\section*{Hylleraas-CI integrals: a lost gradient term}

Hylleraas configuration interaction (Hy-CI) expands an atomic wave function in antisymmetrised products of a spin function, real Slater orbitals $r^{n-1}e^{-\zeta r}Y_{lm}$ and at most one distance $r_{ij}=|\mathbf r_i-\mathbf r_j|$. We use atomic units, a fixed point nucleus of charge $Z$ and the nonrelativistic Hamiltonian
\begin{equation}
H=T-\sum_i\frac{Z}{r_i}+\sum_{i<j}\frac1{r_{ij}},\qquad T=-\tfrac12\nabla^2,
\end{equation}
where $\nabla$ collects the gradients of all electrons. Call a power of $r_{ij}$ a link. For orbital products $A,B$ and link factors $f,g$, integration by parts gives
\begin{equation}\label{eq:kin}
\langle fA|T|gB\rangle=\tfrac12\int\big[fg\,\nabla A\cdot\nabla B+fB\,\nabla A\cdot\nabla g+gA\,\nabla f\cdot\nabla B+AB\,\nabla f\cdot\nabla g\big]\,d\tau .
\end{equation}
With $r_<$ and $r_>$ the smaller and larger of $r_i,r_j$, and Legendre polynomials $P_L(\cos\theta_{ij})$,
\begin{equation}\label{eq:leg}
\frac1{r_{ij}}=\sum_{L\ge0}\frac{r_<^L}{r_>^{L+1}}P_L,\qquad
r_{ij}=\sum_{L\ge0}\left[\frac{r_<^{L+2}}{(2L+3)r_>^{L+1}}-\frac{r_<^L}{(2L-1)r_>^{L-1}}\right]P_L .
\end{equation}

\subsection*{A wrong attempt}

This attempt is wrong. It starts correctly: $\nabla f\cdot\nabla g$ equals 2 for $f=g=r_{12}$ and vanishes for $f=r_{12}$, $g=r_{34}$. It then argues that $r_{12}$ and $r_{13}$ are independent variables, so that
\begin{equation}\label{eq:bad}
\nabla r_{12}\cdot\nabla r_{13}=0\qquad\text{(wrong)}.
\end{equation}
Apply this to $\phi=\pi^{-3/2}e^{-r_1-r_2-r_3}$, which each operator $h_i=-\tfrac12\nabla_i^2-1/r_i+\tfrac12$ annihilates. For $A=B=\phi$, the first three terms of Eq.~\eqref{eq:kin} combine into $\tfrac12\int\nabla\phi\cdot\nabla(fg\phi)\,d\tau=\int fg\,\phi\,T\phi\,d\tau$. With $h=h_1+h_2+h_3$ the attempt finds
\begin{equation}\label{eq:zero}
K\equiv\langle r_{12}\phi|h|r_{13}\phi\rangle=\int r_{12}r_{13}\,\phi\,h\phi\,d\tau=0\qquad\text{(wrong)}.
\end{equation}

\subsection*{The symptom}

Evaluate $K$ again with the Laplacian. The Hermitian operator $h_3$ annihilates the bra and $h_2$ annihilates the ket. With $\hat{\mathbf r}_{ij}=(\mathbf r_i-\mathbf r_j)/r_{ij}$, the remaining part is
\begin{equation}
h_1(r_{13}\phi)=\left(\hat{\mathbf r}_1\cdot\hat{\mathbf r}_{13}-1/r_{13}\right)\phi .
\end{equation}
For the density $\rho=e^{-2r}/\pi$, the $L=0$ term of Eq.~\eqref{eq:leg} gives the mean distance
\begin{equation}
U(r)=\int\rho(r')\,|\mathbf r-\mathbf r'|\,d^3r'=r+\frac1r-e^{-2r}\left(\frac12+\frac1r\right).
\end{equation}
Since $\nabla_1r_{13}=\hat{\mathbf r}_{13}$ and $\nabla_1^2r_{13}=2/r_{13}$, integration over electrons 2 and 3 leaves
\begin{equation}\label{eq:lap}
K=\int\rho\,U\left(U'-\tfrac12\nabla^2U\right)d^3r=0.2150.
\end{equation}
This contradicts Eq.~\eqref{eq:zero}: two forms of one matrix element disagree.

\subsection*{The faulty line}

The fault is Eq.~\eqref{eq:bad}. Both distances change when electron 1 moves, and the cosine rule gives
\begin{equation}\label{eq:good}
\nabla r_{12}\cdot\nabla r_{13}=\hat{\mathbf r}_{12}\cdot\hat{\mathbf r}_{13}=\frac{r_{12}^2+r_{13}^2-r_{23}^2}{2r_{12}r_{13}} .
\end{equation}
Averaged over electrons 2 and 3, each unit vector becomes $U'(r_1)\hat{\mathbf r}_1$. The restored term is therefore $\tfrac12\int\rho\,U'^2\,d^3r=0.2150$, in agreement with Eq.~\eqref{eq:lap}.

\subsection*{The mended derivation}

Treat electrons as vertices of a graph and links as edges. Antisymmetrisation relabels electrons, so each term of a matrix element has at most three links: one from the bra, one from the ket and one from the repulsion. Disconnected pieces factorise, and three edges connect at most four vertices. Beyond one- and two-electron integrals, the overlap and potential energy thus contain:
\begin{itemize}
\item three-electron chains $r_{12}r_{13}$, $r_{12}/r_{13}$ and $r_{12}^2/r_{13}$;
\item the triangle $r_{12}r_{13}/r_{23}$;
\item four-electron chains $r_{12}r_{34}/r_{23}$ and $r_{12}r_{13}/r_{34}$;
\item the star $r_{12}r_{13}/r_{14}$.
\end{itemize}

In Eq.~\eqref{eq:kin}, differentiation turns $r_{ij}$ into $1/r_{ij}$ times one-electron factors. The numerator of Eq.~\eqref{eq:good} is a polynomial in Cartesian coordinates, hence a finite sum of one-electron products. The lost term is thus a three-electron chain $1/(r_{12}r_{13})$ with modified orbitals. The classes close at four electrons for any electron number.

Chains and stars are trees, meaning graphs without loops. Insert Eq.~\eqref{eq:leg}, treating $r_{ij}^2$ as a polynomial. The angular integral of an end electron bounds $L$ on its link and passes finitely many harmonics to its neighbour. Repeating this bounds every link. Splitting the radial domain by the order of the radii then gives a finite sum of integrals
\begin{equation}
\int_{0<x_1<\dots<x_p}\prod_{i=1}^p x_i^{\nu_i}e^{-\gamma_ix_i}\,dx_i ,
\end{equation}
with integer $\nu_i$ and positive $\gamma_i$, called $V$, $W$ and $X$ for $p=2,3,4$.

The triangle has no end electron. For $s$ orbitals, the addition theorem gives the angular average
\begin{equation}
\langle P_L(\cos\theta_{12})P_{L'}(\cos\theta_{13})P_{L''}(\cos\theta_{23})\rangle=\frac{\delta_{LL'}\delta_{LL''}}{(2L+1)^2}.
\end{equation}
Every $L$ survives, so the triangle is the one class whose Legendre series does not terminate.

\subsection*{Size of the error in lithium}

Lithium has three electrons, so the four-electron classes are absent. Take the spin function $(\alpha\beta-\beta\alpha)\alpha/\sqrt2$ and the model function
\begin{equation}
F=(1+cr_{12})\,a(r_1)a(r_2)b(r_3),\quad a=\sqrt{\frac{\zeta^3}{\pi}}\,e^{-\zeta r},\quad b=\sqrt{\frac{\eta^5}{3\pi}}\,re^{-\eta r},
\end{equation}
with assumed parameters $\zeta=2.8$, $\eta=0.6$ and $c=0.3$. Let $\Pi_{ij}$ exchange two electrons. The spin overlaps are $-1$ for $\Pi_{12}$, $1/2$ for the other exchanges and $-1/2$ for the cyclic permutations. Since $\Pi_{12}F=F$, antisymmetrisation gives
\begin{equation}
E=\frac{\langle F|H(1-\Pi_{23})|F\rangle}{D},\qquad D=\langle F|1-\Pi_{23}|F\rangle .
\end{equation}
The exchange turns $r_{12}$ into $r_{13}$, so the lost term enters although $F$ has a single link.

With $s=\zeta+\eta$, the orbital overlap is $S=24\sqrt{\zeta^3\eta^5/3}/s^4$. Replacing $\rho$ by $ab$ in the definition of $U$ gives
\begin{equation}
u(r)=S\left[r+\frac{20}{3s^2r}-e^{-sr}\left(\frac r3+\frac8{3s}+\frac{20}{3s^2r}\right)\right].
\end{equation}
Two electrons in $a$ have $\langle r_{12}\rangle=35/(16\zeta)$ and $\langle r_{12}^2\rangle=6/\zeta^2$, so
\begin{equation}
D=1+\frac{35c}{8\zeta}+\frac{6c^2}{\zeta^2}-\int a^2(S+cu)^2\,d^3r=1.50.
\end{equation}
The attempt omits $-c^2G/2$ from the numerator of $E$, where $G=\int a^2u'^2\,d^3r=0.00295$. At fixed parameters the model's energy error is
\begin{equation}
E_{\rm wrong}-E=\frac{c^2G}{2D},
\end{equation}
which is 88.4 microhartree, or 2.41 meV. The error is positive, so the variational lower limit on the energy is respected and gives no warning here. Comparing the gradient and Laplacian forms of the kinetic energy exposes the omission.

How much does the lost term matter for other values of the parameters? The plot shows $E_{\rm wrong}-E$ against $c$ at fixed $\zeta=2.8$, for the assumed $\eta=0.6$ and for a more diffuse and a more compact outer orbital $b$. The error grows as $c^2$ for small $c$ and more slowly once $D$ increases, and among the three curves it is largest for the most compact $b$, which overlaps most with the core orbital $a$.

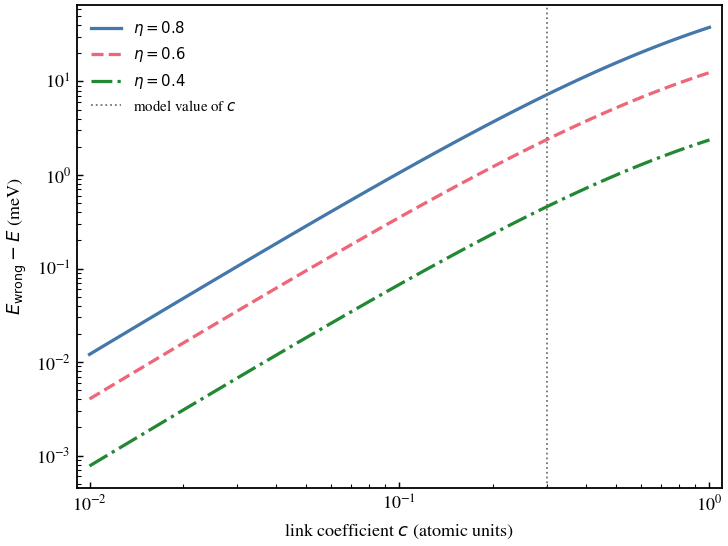

